## Problem

A graded Mg-doped nitride layer is represented by a model p-type semiconductor at temperature $T$. Its polarisation $P$ varies along the growth axis $z$ and leaves the bound charge density

$$\rho_b=-\frac{dP}{dz}=-qN_{pol},\qquad N_{pol}>0,$$

where $q$ is the positive elementary charge.

| Quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Bound polarisation density $N_{pol}$ | 10¹⁷ cm⁻³ |
| Mg density $N_A$ | 10¹⁹ cm⁻³ |
| Donor density $N_D$ | 0 |
| Acceptor level above the valence band edge, $\Delta E=E_A-E_V$ (assumed) | 200 meV |
| Effective density of states of the valence band, $N_V$ (assumed) | 2 × 10¹⁹ cm⁻³ |
| Acceptor degeneracy factor $g$ (assumed) | 4 |

The layer is in equilibrium and quasi-neutral, holes follow Boltzmann statistics, and the electron density is set to zero. The parameters $N_V$, $g$ and $\Delta E$ are uniform through the layer.

1. Derive the hole density $p$ and the ionised Mg density $N_A^-$.
2. Evaluate both, and compare them with an ungraded layer of the same doping.
3. Decide whether the strong-grade limit $N_A^-\to KN_A/N_{pol}$ applies, where $K$ is the ionisation constant derived below. Repeat the test for a grade with $N_{pol}$ = 10¹⁸ cm⁻³.
4. Find the $N_{pol}$ that halves the ionised Mg density of the ungraded layer.

## Solution

### 1. Hole density and ionised Mg density

**Ionisation.** Let $g$ be the statistical weight of the neutral acceptor relative to the ionised one. Equilibrium occupation of the level gives

$$N_A^-=\frac{N_A}{1+g\,e^{(E_A-E_F)/k_BT}}.$$

Boltzmann statistics give $p=N_V e^{-(E_F-E_V)/k_BT}$. Eliminating the Fermi level $E_F$ yields

$$N_A^-=\frac{N_A}{1+p/K}=\frac{KN_A}{K+p},\qquad K=\frac{N_V}{g}\,e^{-\Delta E/k_BT}.$$

The constant $K$ has the unit of a density. A larger hole density lowers $N_A^-$.

**Neutrality.** Holes balance two negative charges, the ionised acceptors and the bound polarisation charge:

$$p=N_{pol}+N_A^-.$$

Inserting $N_A^-$ and multiplying by $K+p$ gives

$$(p-N_{pol})(p+K)=KN_A,$$

$$p^2+(K-N_{pol})\,p-K(N_{pol}+N_A)=0.$$

The product of the roots is negative, so one root is positive. In the discriminant, $(K-N_{pol})^2+4KN_{pol}=(N_{pol}+K)^2$. Hence

$$p=\frac12\left[N_{pol}-K+\sqrt{(N_{pol}+K)^2+4KN_A}\right].$$

Subtracting $N_{pol}$ and multiplying numerator and denominator by the conjugate sum gives

$$N_A^-=\frac{2KN_A}{N_{pol}+K+\sqrt{(N_{pol}+K)^2+4KN_A}}.$$

The denominator grows with $N_{pol}$, so negative polarisation charge suppresses Mg ionisation.

### 2. Values for the weak grade

The thermal energy is $k_BT$ = 25.9 meV. The ionisation constant is

$K$ = (2 × 10¹⁹ cm⁻³ / 4) × exp(−200 meV / 25.9 meV) = 2.18 × 10¹⁵ cm⁻³.

The terms under the square root are

- $(N_{pol}+K)^2$ = 1.04 × 10³⁴ cm⁻⁶
- $4KN_A$ = 8.73 × 10³⁴ cm⁻⁶

The square root is therefore 3.13 × 10¹⁷ cm⁻³, and

$p$ = ½ × (10¹⁷ cm⁻³ − 2.18 × 10¹⁵ cm⁻³ + 3.13 × 10¹⁷ cm⁻³) = 2.05 × 10¹⁷ cm⁻³.

Neutrality then gives

$N_A^-$ = 2.05 × 10¹⁷ cm⁻³ − 10¹⁷ cm⁻³ = 1.05 × 10¹⁷ cm⁻³.

This is 1.05 % of the Mg density.

For the ungraded layer, $N_{pol}=0$ and the hole density $p_0$ equals the ionised Mg density:

$$p_0=\frac12\left[-K+\sqrt{K^2+4KN_A}\right].$$

Its value is 1.47 × 10¹⁷ cm⁻³, or 1.47 % of the Mg density. The grade thus lowers the ionised Mg density by 28.2 %.

The hole density rises by 5.86 × 10¹⁶ cm⁻³, which is less than the added bound density of 10¹⁷ cm⁻³. The difference is the loss of ionised Mg, 4.14 × 10¹⁶ cm⁻³.

The Fermi level shows the mechanism. From the Boltzmann relation,

$$E_F-E_V=k_BT\ln\frac{N_V}{p}.$$

This separation is 127 meV without the grade and 118 meV with it. The Fermi level moves towards the valence band by 8.69 meV, which raises the fraction of neutral acceptors.

### 3. Test of the strong-grade limit

If $N_{pol}\gg K$, then $N_{pol}+K\to N_{pol}$. If also $N_{pol}^2\gg KN_A$, the square root tends to $N_{pol}$. The two results become

$$N_A^-\to\frac{KN_A}{N_{pol}},\qquad p\to N_{pol}.$$

The ratio of the limiting expression to the full result follows from $N_A^-=KN_A/(K+p)$:

$$\frac{KN_A/N_{pol}}{N_A^-}=\frac{K+p}{N_{pol}}>1.$$

The inequality holds because $p>N_{pol}$. The limiting expression therefore overestimates the ionised density.

For the weak grade, the two conditions give

- $N_{pol}/K$ = 45.8
- $N_{pol}^2/(KN_A)$ = 0.458

The second ratio is below 1, so the strong-grade limit does not apply. It would predict 2.18 × 10¹⁷ cm⁻³ of ionised Mg, which is 2.07 times the full result.

For $N_{pol}$ = 10¹⁸ cm⁻³, the first ratio is 458 and the second is 45.8. The limiting expression is then 1.024 times the full result, so the limit applies with an error of 2.4 %.

The full ionised Mg density levels off at small $N_{pol}$, whereas the limiting expression keeps rising there; the two curves merge only well above the marked density $\sqrt{KN_A}$ = 1.48 × 10¹⁷ cm⁻³. Both are plotted against $N_{pol}$ at fixed $T$ = 300 K and $N_A$ = 10¹⁹ cm⁻³, with the assumed $\Delta E$ = 200 meV, $N_V$ = 2 × 10¹⁹ cm⁻³ and $g$ = 4.

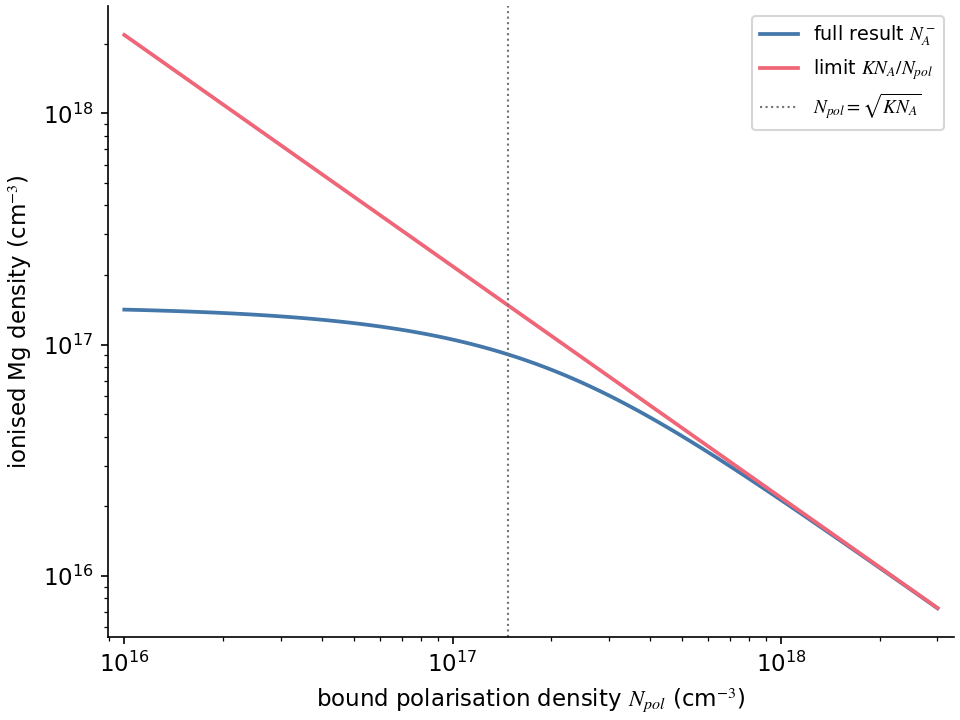

| $N_{pol}$ (cm⁻³) | $p$ (cm⁻³) | $N_A^-$ (cm⁻³) | $KN_A/N_{pol}$ (cm⁻³) |
|---|---|---|---|
| 0 | 1.47 × 10¹⁷ | 1.47 × 10¹⁷ | not defined |
| 10¹⁷ | 2.05 × 10¹⁷ | 1.05 × 10¹⁷ | 2.18 × 10¹⁷ |
| 10¹⁸ | 1.02 × 10¹⁸ | 2.13 × 10¹⁶ | 2.18 × 10¹⁶ |

### 4. Grade that halves the ionised Mg density

Neutrality and ionisation together give

$$N_A^-\,(K+N_{pol}+N_A^-)=KN_A.$$

Without the grade, the same relation reads $p_0(K+p_0)=KN_A$. Setting $N_A^-=p_0/2$ and equating the left-hand sides gives

$$\frac{p_0}{2}\left(K+N_{pol}+\frac{p_0}{2}\right)=p_0(K+p_0).$$

Dividing by $p_0/2$ and solving for the bound density yields

$$N_{pol,1/2}=\frac32\,p_0+K.$$

Numerically, $N_{pol,1/2}$ = 3/2 × 1.47 × 10¹⁷ cm⁻³ + 2.18 × 10¹⁵ cm⁻³ = 2.22 × 10¹⁷ cm⁻³.

The given grade lies below this density, in agreement with its suppression of less than one half.

## Result

For the assumed model parameters, the weak grade gives $p$ = 2.05 × 10¹⁷ cm⁻³ and $N_A^-$ = 1.05 × 10¹⁷ cm⁻³. Ionised Mg supplies 51.3 % of the negative charge that balances the holes, and the polarisation charge supplies the remaining 48.7 %.